An electron sits in a spherical dot of radius $R$ behind a barrier $V_0$, with effective masses of 0.0421 (inside) and 0.0714 (outside) electron masses. Its lowest level $E$ has wavenumber $k$ inside and decay constant $\kappa$ outside. Hard walls force $kR=\pi$, so $E_{hard}/E=(\pi/kR)^2$: choosing a height in the figure chooses $kR$.

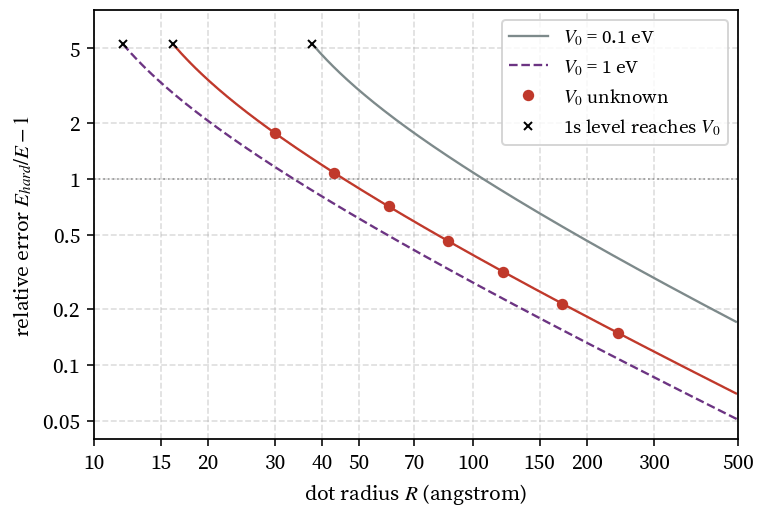

Continuity of $\psi$ and $\psi'/m$ ties each $kR$ to one $\kappa R$. Since $(kR)^2\propto ER^2$ and $(\kappa R)^2\propto(V_0-E)R^2$, each height also fixes $V_0R^2$. On a logarithmic radius axis, all three curves are therefore one curve, slid sideways.

The crosses show the same rule at $\kappa=0$. Their common height depends only on the mass ratio; equal masses would put it at 3.

The slide gives the unknown barrier. Along the dotted line, grey lies at about 106 Å. Read the red crossing and insert it:

$$V_0=0.1\ \text{eV}\left(\frac{106\ \text{Å}}{R_{red}}\right)^2$$

The result is a little over half an electronvolt. The red cross would serve too, but there the level equals $V_0$, beyond the roughly 0.3 eV up to which a parabolic mass holds.

Scaling both masses together slides the curve as well, so its position alone fixes only the product of mass and barrier. The known masses turn that into $V_0$.

Cost: a run of the calculation behind this took 0.15 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
